**Rate laws for ligand substitution: dissociative, interchange, associative**

A metal complex MX exchanges its ligand X for an entering ligand Y and becomes MY. Three reaction schemes are compared here: dissociative (D), interchange (I) and associative (A). The problems derive their rate laws, find which observations separate them, and apply the tests to the anation of Co(NH₃)₅(H₂O)³⁺ by sulfate and chloride. Anation is the replacement of bound water by an anion.

Conventions. Square brackets denote concentrations in mol/m³. Y is in such excess over the complex that [Y] stays constant during a run, and [X] is constant too. Temperature and ionic strength are fixed, so the rate coefficients are constants. The symbol kobs is the coefficient in the exponential exp(−kobs t) with which a run approaches its end. The forward coefficient kf and the reverse coefficient kr refer to conversion of unreacted complex to MY and back.

**Problem 1. Separating forward and reverse reaction**

A run starts without product. Let w be the fraction of the complex present as MY. How do kf and kr follow from kobs and from the final fraction f∞?

**Solution.** The unreacted fraction is 1 − w, so

dw/dt = kf(1 − w) − kr w.

With w = 0 at t = 0 the solution is

w = [kf/(kf + kr)] {1 − exp[−(kf + kr)t]}.

Hence kobs = kf + kr and f∞ = kf/(kf + kr). Multiplication gives

kf = kobs f∞ and kr = kobs(1 − f∞).

The rate and the end point of a run thus yield both coefficients, without any assumption about the mechanism beyond first-order behaviour in each direction.

**Problem 2. One intermediate between reactant and product**

Reactant U, intermediate J and product W are linked by first-order steps: U → J with coefficient p, J → U with a, J → W with b, and W → J with q. Find kf and kr (i) when p and q are much smaller than a + b, and (ii) when b and q are much smaller than p + a.

**Solution.** Let u, j and w be the three fractions:

du/dt = −p u + a j
dj/dt = p u + q w − (a + b) j
dw/dt = b j − q w

Solutions proportional to exp(−λt) require λ = 0, which is the equilibrium state, or

λ² − (p + a + b + q)λ + (pb + aq + pq) = 0.

In both limits one root is much smaller than the other. The small root is then the constant term divided by the coefficient p + a + b + q, and it is kobs after the fast transient has died out.

(i) Scarce intermediate. The coefficient a + b for consumption of J is much larger than p and q, so J stays scarce and dj/dt may be set to zero after the transient: j = (p u + q w)/(a + b). Inserting this in dw/dt gives

kf = pb/(a + b) and kr = aq/(a + b).

Their sum agrees with the small root, because pq is small beside pb + aq in this limit.

(ii) Fast pre-equilibrium. U and J interconvert much faster than W forms or decays, so j is the share p/(p + a) of the unreacted pool u + j. Then dw/dt = [pb/(p + a)](u + j) − q w, and

kf = pb/(p + a) and kr = q.

Here kf refers to the whole pool, and J may hold a large part of it.

**Problem 3. The three schemes**

Apply Problem 2 to these schemes.

D: MX ⇌ M + X (k₁ forward, k₋₁ back), then M + Y ⇌ MY (k₂, k₋₂). The intermediate M is scarce.

I: MX + Y ⇌ MX·Y, a rapid equilibrium with constant K that forms a pair with Y outside the first coordination shell. Inside the pair Y takes the place of X with coefficient kᵢ. The reverse coefficient at the fixed [X] is k₋ᵢ.

A: MX + Y ⇌ MXY (k_a, k_−a), then MXY ⇌ MY + X (k_d, k_−d). The intermediate MXY, in which both ligands are bound, is scarce.

**Solution.**

D. Put p = k₁, a = k₋₁[X], b = k₂[Y], q = k₋₂ into case (i):

kf = k₁k₂[Y]/(k₋₁[X] + k₂[Y])
kr = k₋₁k₋₂[X]/(k₋₁[X] + k₂[Y])

X and Y compete for the same intermediate. A higher [Y] therefore raises kf and lowers kr.

I. Let pairs form with coefficient k_p[Y] and separate with k_p/K. Put p = k_p[Y], a = k_p/K, b = kᵢ, q = k₋ᵢ into case (ii). The coefficient k_p cancels:

kf = kᵢK[Y]/(1 + K[Y])
kr = k₋ᵢ

The forward coefficient levels off because the unreacted complex becomes fully paired. The reverse coefficient does not contain [Y].

A. Put p = k_a[Y], a = k_−a, b = k_d, q = k_−d[X] into case (i):

kf = k_Y[Y], with k_Y = k_a k_d/(k_−a + k_d)
kr = k_−a k_−d[X]/(k_−a + k_d)

As long as MXY is scarce, kf is proportional to [Y] and kr does not contain [Y].

**Problem 4. The solvent path, and what becomes of it in anation**

In scheme A the solvent S can also attack: MX + S → MS + X, with first-order coefficient k_S at constant [S]. A step MS + Y → MY follows, with a coefficient g that is much larger than k_S. Reverse reactions are left out.

(a) Find kobs.
(b) What changes when the leaving ligand X is itself the solvent?

**Solution.** (a) MX is lost along two parallel paths, so

kobs = k_S + k_Y[Y].

The fraction m present as MS obeys dm/dt = k_S[MX]/[MX]₀ − g m. Its source never exceeds k_S, so m stays below k_S/g. MS is scarce, and MY appears with the same kobs with which MX disappears.

(b) If X is the solvent, MS is the same species as MX. Attack by solvent then regenerates the reactant and makes no contribution to the net reaction. The forward law reduces to kf = k_Y[Y].

A plot of kobs against [Y] can still have an intercept. With the reverse reaction restored, Problem 1 gives kobs = kr + k_Y[Y]. For the anation of an aqua complex, the intercept in scheme A is thus the coefficient for return to the aqua complex, not a solvent path to the product.

**Problem 5. What separates the schemes**

(a) Write 1/kf as a function of 1/[Y] for each scheme.
(b) Show that a single series with one Y at fixed [X] cannot distinguish D from I by its forward coefficients.
(c) Find observations that can.

**Solution.** (a) Taking reciprocals:

D: 1/kf = 1/k₁ + {k₋₁[X]/(k₁k₂)}(1/[Y])
I: 1/kf = 1/kᵢ + {1/(kᵢK)}(1/[Y])
A without solvent path: 1/kf = {1/k_Y}(1/[Y])

D and I both give straight lines with a positive intercept. A gives a straight line through the origin. If A has a solvent path, then with v = 1/[Y] the function is 1/kf = v/(k_S v + k_Y). Its second derivative is −2k_S k_Y/(k_S v + k_Y)³, so the plot is curved, and it still runs into the origin.

(b) Define r = k₂/(k₋₁[X]). The forward law of D becomes kf = k₁r[Y]/(1 + r[Y]). With kᵢ = k₁ and K = r this is the forward law of I at every [Y]. The straight line by itself therefore decides nothing between the two.

(c) Three further observations carry information.

First, change the kind of Y. In D the limit of kf at high [Y] is k₁, which belongs to a step that takes place before Y enters. All entering ligands must share it. In I the limit is kᵢ, which belongs to the pair with Y and may differ from one Y to the next. Unequal limits exclude a common D scheme. Equal limits do not exclude I, since different kᵢ may happen to coincide.

Second, change [X]. In D the slope is proportional to [X] and the intercept stays put. In I neither changes, provided X does not itself pair with MX.

Third, follow the reverse reaction. In D, kr = k₋₂/(1 + r[Y]) falls as [Y] rises. In I, kr keeps the value k₋ᵢ.

A model D system shows the size of the second effect. Take the assumed values k₁ = 2 × 10⁻³ 1/s and k₂/k₋₁ = 0.5, in a solvent that does not bind to M. At [Y] = 100 mol/m³, raising [X] from 50 to 100 mol/m³ lowers kf from 0.00100 to 6.67 × 10⁻⁴ 1/s. The slope of the reciprocal plot doubles, while its intercept remains 1/k₁ = 500 s.

**Problem 6. Anation of Co(NH₃)₅(H₂O)³⁺ by sulfate and chloride**

The net reactions are

Co(NH₃)₅(H₂O)³⁺ + SO₄²⁻ ⇌ Co(NH₃)₅(SO₄)⁺ + H₂O
Co(NH₃)₅(H₂O)³⁺ + Cl⁻ ⇌ Co(NH₃)₅Cl²⁺ + H₂O

The readings below are made up for a model of these reactions. They serve to practise the analysis and are not properties of the real complexes. [Y] is the free anion concentration, and f∞ counts the complex with the anion directly bound to cobalt. Any outer pair counts as unreacted. Both series share the same temperature and ionic strength, and the salt that sets the ionic strength neither pairs nor reacts with the complex.

Sulfate:
[Y] = 50 mol/m³: kobs = 7.67 × 10⁻⁶ 1/s, f∞ = 0.870
[Y] = 100 mol/m³: kobs = 1.10 × 10⁻⁵ 1/s, f∞ = 0.909
[Y] = 400 mol/m³: kobs = 1.70 × 10⁻⁵ 1/s, f∞ = 0.941

Chloride:
[Y] = 50 mol/m³: kobs = 2.91 × 10⁻⁶ 1/s, f∞ = 0.312
[Y] = 100 mol/m³: kobs = 3.67 × 10⁻⁶ 1/s, f∞ = 0.455
[Y] = 400 mol/m³: kobs = 6.44 × 10⁻⁶ 1/s, f∞ = 0.690

(a) Find kf and kr for each run.
(b) Find the intercepts and slopes of the reciprocal plots.
(c) Which of the three schemes fits?
(d) Why does sulfate react faster than chloride at low concentration in this model?

**Solution.** (a) Problem 1 gives kf = kobs f∞ and kr = kobs(1 − f∞). In order of rising [Y], in 1/s:

Sulfate, kf: 6.67 × 10⁻⁶; 1.00 × 10⁻⁵; 1.60 × 10⁻⁵
Sulfate, kr: 9.97 × 10⁻⁷; 1.00 × 10⁻⁶; 1.00 × 10⁻⁶
Chloride, kf: 9.08 × 10⁻⁷; 1.67 × 10⁻⁶; 4.44 × 10⁻⁶
Chloride, kr: 2.00 × 10⁻⁶; 2.00 × 10⁻⁶; 2.00 × 10⁻⁶

(b) Draw the line 1/kf = α + β/[Y] through the first and third points of each series. With the subscripts 1 and 3 for these points,

β = (1/kf₁ − 1/kf₃)/(1/[Y]₁ − 1/[Y]₃) and α = 1/kf₃ − β/[Y]₃.

Sulfate: α = 5.00 × 10⁴ s, β = 4.99 × 10⁶ s mol/m³.
Chloride: α = 9.98 × 10⁴ s, β = 5.01 × 10⁷ s mol/m³.

The second point was not used for the lines and tests them. For sulfate the line predicts kf = 1.00 × 10⁻⁵ 1/s, and for chloride 1.66 × 10⁻⁶ 1/s. Both agree with the values in (a) to within one percent.

The limits at high [Y] are 1/α = 2.00 × 10⁻⁵ 1/s for sulfate and 1.00 × 10⁻⁵ 1/s for chloride. The ratios α/β are 0.0100 and 0.00199 m³/mol.

(c) Scheme A. The leaving ligand is the solvent, so by Problem 4 there is no solvent path to the product and kf must be proportional to [Y]. From the first to the third run [Y] grows by a factor of 8.0, but kf grows by 2.40 for sulfate and 4.89 for chloride. Scheme A with a scarce intermediate is excluded.

Scheme D. The leaving ligand is water, whose concentration is fixed in these runs, so they offer no test by changing [X]. The other two tests remain.

The limits at high [Y] should both equal k₁, but they differ by a factor of 2.00. The two anions therefore cannot share a D scheme.

The reverse coefficient tests each anion separately. In D the ratio α/β equals r, and kr should fall from the first to the third run by the factor (1 + r[Y]₃)/(1 + r[Y]₁). This is 3.34 for sulfate and 1.63 for chloride. The values of kr in (a) stay constant to within one percent in each series, so D is excluded for either anion alone.

Scheme I. It allows different limits, requires a straight reciprocal plot and requires a constant kr. All three agree with the readings. The limits are then kᵢ, and the ratios α/β are the pairing constants K. Of the three schemes, I is the one that fits.

(d) At low [Y], where K[Y] is much smaller than 1, the interchange law becomes kf = kᵢK[Y]. The coefficient kᵢK = 1/β is larger for sulfate by a factor of 10.0. This factor is the product of 5.03 from the pairing constants and 2.00 from the interchange step. In this model the faster reaction of sulfate thus comes mainly from stronger pairing. At high [Y] both complexes are fully paired, and the ratio of the forward coefficients falls to that of the interchange step.

The gap between the sulfate and chloride curves narrows as [Y] rises, and each curve bends from proportional growth towards its own limit kᵢ, marked by a horizontal line. Plotted is kf against [Y] on logarithmic axes, with the values from (a) as points and the interchange law as curves, for fixed kᵢ = 2.00 × 10⁻⁵ 1/s and K = 0.0100 m³/mol for sulfate and kᵢ = 1.00 × 10⁻⁵ 1/s and K = 0.00199 m³/mol for chloride. Below 50 and above 400 mol/m³ the curves are extrapolations.

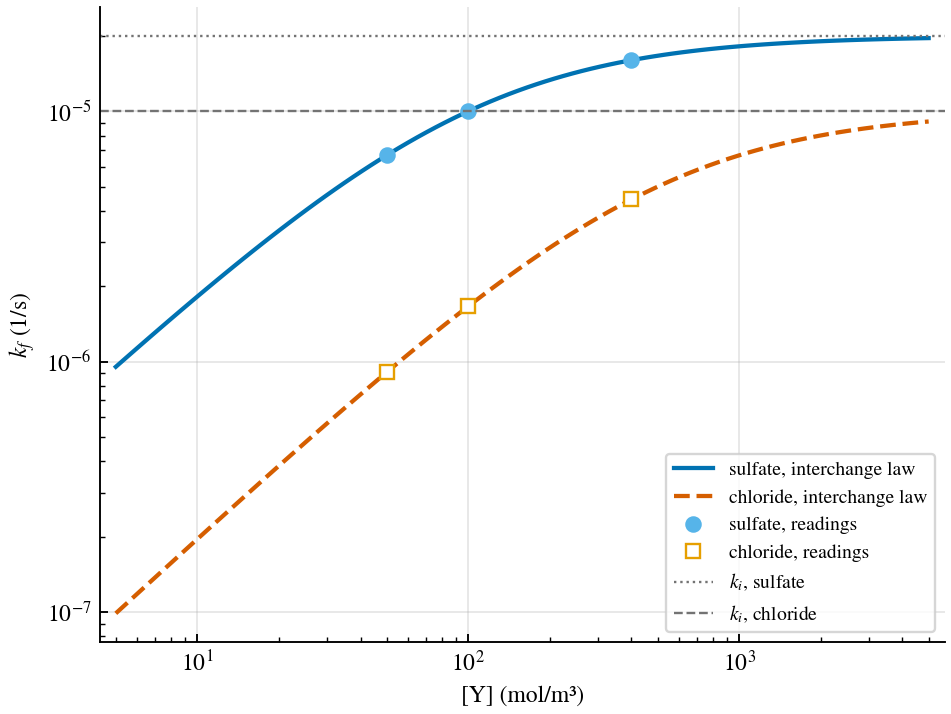

